Dear colleague,

If the induction in a long superconducting cylinder jumps from 0 to B₀ at the field Hc1, an ellipsoid of the same material has a range of applied field in which it divides into flux-free (Meissner) domains and domains of vortex lattice with a fixed spacing. This is the intermediate mixed state. Here I derive for you its field range and the volume fraction of the lattice, in SI units and at fixed temperature.

Premises

(a) The superconductor is isotropic and in thermodynamic equilibrium, with no pinning and no surface barrier.

(b) The vortices form a triangular lattice, and each carries the flux Φ₀ = h/(2e). A cell of spacing a has the area √3 a²/2, so the induction averaged over a cell is

b = 2Φ₀/(√3 a²).   (1)

(c) Let F(b) be the free energy density of the homogeneous state of induction b, field energy included, counted from the Meissner state, so that F(0) = 0. There are positive constants Hc1 and B₀ such that

F(b) ≥ Hc1 b,   (2)

with equality at b = 0 and b = B₀ and strict inequality elsewhere. The derivative F′ is continuous for b > 0, and for b ≥ B₀ it increases strictly and without bound. The spacing that belongs to B₀ is a₀, so B₀ = 2Φ₀/(√3 a₀²).

(d) The specimen is an ellipsoid in vacuum. Fixed distant currents apply a uniform field Ha along a principal axis z, whose demagnetising factor N lies in 0 < N < 1.

(e) Domains are large compared with a₀ and the penetration depth, and small compared with the specimen. I omit the energy of the domain walls and of the field variations on the domain scale at the surface.

I write B for the induction averaged over many domains and define the magnetisation by B = μ₀(H + M), so that the screening currents are counted in M. Fields are vectors in scalar products, in divergences and curls, and between modulus bars; elsewhere they are components along the field direction.

Step 1. The jump

A long cylinder in a parallel field H has no demagnetising field, and its equilibrium minimises F(b) − Hb. For H < Hc1, inequality (2) gives F − Hb ≥ (Hc1 − H)b, which is positive for b > 0, so the minimum is at b = 0. For H = Hc1 there are two equal minima, b = 0 and b = B₀. The second is an interior minimum, where the derivative vanishes, so

F′(B₀) = F(B₀)/B₀ = Hc1.   (3)

For H > Hc1 and b < B₀ we have F − Hb ≥ −(H − Hc1)b > −(H − Hc1)B₀, and the last expression is the value at B₀. The minimum therefore lies on the branch b ≥ B₀, at the single solution of F′(b) = H. Premise (c) thus describes a jump from 0 to B₀ at Hc1, and (3) fixes B₀, and with it a₀, without reference to the shape of the specimen.

Step 2. The free energy of a mixture

Take domains with volume fractions fᵢ and inductions bᵢ, whose vector mean is B = Σ fᵢbᵢ. Inequality (2) and then the triangle inequality give

Σ fᵢF(|bᵢ|) ≥ Hc1 Σ fᵢ|bᵢ| ≥ Hc1 |B|.   (4)

The first bound is reached if and only if each |bᵢ| is 0 or B₀, and the second if and only if the nonzero bᵢ point the same way. For 0 < B < B₀ both can be met, by Meissner domains and lattice domains of spacing a₀ with the lattice fraction

f = B/B₀.   (5)

Walls parallel to the vortices keep this pattern free of divergence.

For B > B₀ put H = F′(B). Step 1 gives F(|bᵢ|) ≥ F(B) + H(|bᵢ| − B), and averaging shows that no mixture lies below the homogeneous lattice. The lowest free energy density at mean induction B is therefore

W(B) = Hc1 B for 0 ≤ B ≤ B₀,
W(B) = F(B) for B ≥ B₀.   (6)

The equilibrium curve of B against H has three branches: B = 0 with 0 ≤ H ≤ Hc1; H = Hc1 with 0 < B < B₀; and H = F′(B) with B ≥ B₀. At each point of this curve W(B) − HB equals the minimum found in Step 1. No domain of any other mixture can lie below that minimum, so for every vector B*

W(|B*|) − W(|B|) ≥ H·(B* − B).   (7)

In the vacuum I set W = |B|²/(2μ₀) and H = B/μ₀. Then (7) holds there too, with the left side exceeding the right by |B* − B|²/(2μ₀).

Step 3. The condition for equilibrium

At fixed source currents the potential to be minimised is

G = ∫ [W(|B|) − Ha·B + μ₀Ha²/2] d³r.   (8)

The integral runs over all space, and the admissible fields have div B = 0 and approach μ₀Ha at least as fast as a dipole field decays. The constant term makes the vacuum integrand |B − μ₀Ha|²/(2μ₀), so the integral converges.

Suppose we have an admissible B whose H lies on the equilibrium curve and has curl H = 0, so that H − Ha = −∇ψ with a potential ψ that vanishes at infinity. For any other admissible field B*, inequality (7) gives

G[B*] − G[B] ≥ ∫ (H − Ha)·(B* − B) d³r = ∫ ψ div(B* − B) d³r = 0.   (9)

The surface term of the partial integration vanishes because ψ falls as 1/r² and B* − B as 1/r³. Any such solution of the magnetostatic equations is thus a global minimum of G.

Step 4. The solution in the ellipsoid

By the demagnetisation theorem, an ellipsoid magnetised uniformly along a principal axis produces a field that satisfies curl H = 0 and div B = 0 in all space and is uniform inside, where

H = Ha − NM.   (10)

Inserting M = B/μ₀ − H gives

Ha = (1 − N)H + NB/μ₀.   (11)

Along the equilibrium curve first H rises, then B, then both. The right side of (11) therefore increases continuously and strictly from zero, and each Ha selects one point of the curve.

On the first branch B = 0 and H = Ha/(1 − N). This branch ends when H reaches Hc1, at the applied field

H₋ = (1 − N)Hc1.   (12)

The third branch begins at H = Hc1 and B = B₀, which by (11) is the applied field

H₊ = (1 − N)Hc1 + NB₀/μ₀.   (13)

Between these fields the solution is on the second branch. There H = Hc1 and B = fB₀, so (11) reads Ha = H₋ + NfB₀/μ₀. Under premises (a) to (e) the result is

f = μ₀[Ha − (1 − N)Hc1]/(NB₀)   (14)

for (1 − N)Hc1 < Ha < (1 − N)Hc1 + NB₀/μ₀, with the spacing a₀ in every lattice domain. Since H₊ − H₋ = NB₀/μ₀, it can also be written

f (H₊ − Ha) = (1 − f)(Ha − H₋).   (15)

This is the lever rule: weights 1 − f at H₋ and f at H₊ balance about a pivot at Ha.

Step 5. Uniqueness

A competing field B* with the same G must make (7) an equality throughout space. Outside the specimen this requires B* = B. Inside, where H = Hc1 along z, it requires a mixture of Meissner domains and domains of induction B₀ along z. Then div B* = 0 makes B* constant along each line parallel to z, and continuity of the normal component where that line meets the surface sets the constant equal to B. The fraction (14) is therefore the same throughout the ellipsoid. The size and cross-sectional shape of the domains remain undetermined, because (e) assigns no energy to the walls.

In particular, you could spread the same flux over a homogeneous lattice, which by (1) would have the spacing a₀/√f. It would leave the outside field unchanged and raise G per unit specimen volume by F(fB₀) − Hc1 fB₀, which is positive by (2). Between H₋ and H₊ a rising applied field thus raises the lattice fraction at constant spacing.

Step 6. The magnetisation curve you would record

Equation (10) gives M = (Ha − H)/N, and hence

M = −Ha/(1 − N) for 0 ≤ Ha ≤ H₋,
M = (Ha − Hc1)/N for H₋ ≤ Ha ≤ H₊.   (16)

At H₋ the slope changes from −1/(1 − N) to +1/N. Just above H₊, if F″ is finite and positive there, put χ = dM/dH = 1/(μ₀F″) − 1, which exceeds −1. From dHa = (1 + Nχ)dH the slope is

dM/dHa = χ/(1 + Nχ) = 1/N − 1/[N(1 + Nχ)].   (17)

This is less than 1/N, so H₊ is a second kink. From the two kinks you obtain Hc1 = H₋/(1 − N) and B₀ = μ₀(H₊ − H₋)/N, and then a₀ from (1).

Numerical illustration

Take a model of a dilute Pb-In alloy that is assumed to obey (c), with an assumed Ginzburg-Landau parameter κ = 0.78, an assumed thermodynamic critical field μ₀Hc = 60 mT and an assumed spacing a₀ = 250 nm. All the numbers below belong to this model. I define Hc by the normal-state free energy density μ₀Hc²/2 + b²/(2μ₀), and κ by Hc2 = √2 κHc, where Hc2 is the upper critical field. Then μ₀Hc2 = 66.2 mT, and (1) gives B₀ = 38.2 mT.

To fix Hc1, I assume that F′ rises linearly from Hc1 at b = B₀ to Hc2 at b = μ₀Hc2, where F joins the normal-state value. Integrating F′ from B₀, with F(B₀) = Hc1 B₀, gives

Hc1 B₀ + (Hc1 + Hc2)(μ₀Hc2 − B₀)/2 = μ₀(Hc² + Hc2²)/2,

and solving for Hc1,

Hc1 = (μ₀Hc² + B₀Hc2)/(B₀ + μ₀Hc2).   (18)

Thus μ₀Hc1 = 58.7 mT. This is below μ₀Hc2, as is B₀, so F″ = (Hc2 − Hc1)/(μ₀Hc2 − B₀) is positive, as (c) requires.

For a sphere, N = 1/3, the intermediate mixed state extends from μ₀H₋ = 39.1 mT to μ₀H₊ = 51.9 mT. The slope dM/dHa is −3/2 below this range, 3 within it and 1.43 just above it. If you apply μ₀Ha = 45 mT, equation (14) gives f = 0.460, with a mean induction B = 17.6 mT and a magnetisation μ₀M = −41.1 mT. A homogeneous lattice carrying this flux would have the spacing 369 nm. The equilibrium state instead keeps the spacing at 250 nm in 46 percent of the volume and leaves the other 54 percent free of flux.

The straight rise between the kinks at H₋ and H₊ marks the intermediate mixed state in the plot of μ₀M against μ₀Ha, which I have drawn for the sphere and for a long cylinder of the same model alloy. In the cylinder μ₀M instead jumps by B₀ = 38.2 mT at μ₀Hc1 = 58.7 mT. Beyond these transitions both specimens hold a homogeneous lattice, and their magnetisation reaches zero at μ₀Hc2 = 66.2 mT.

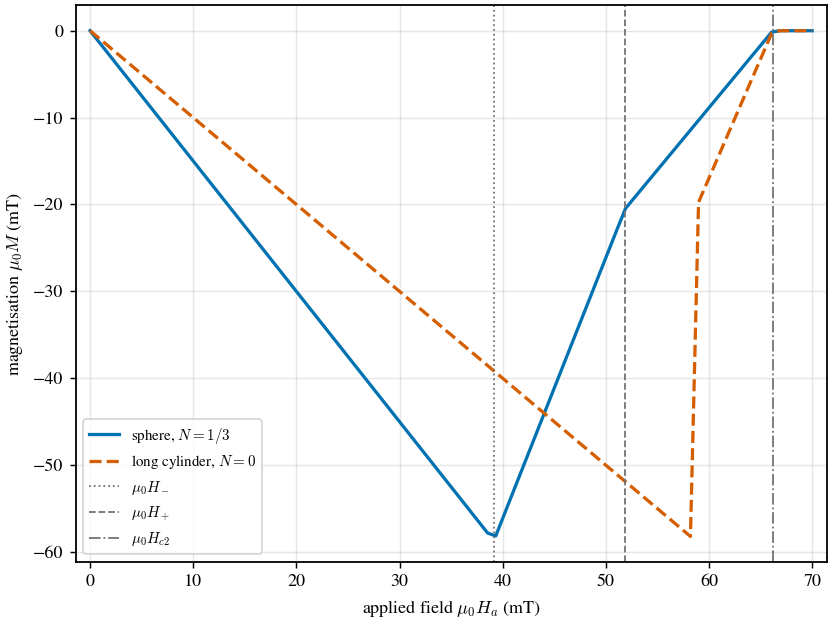

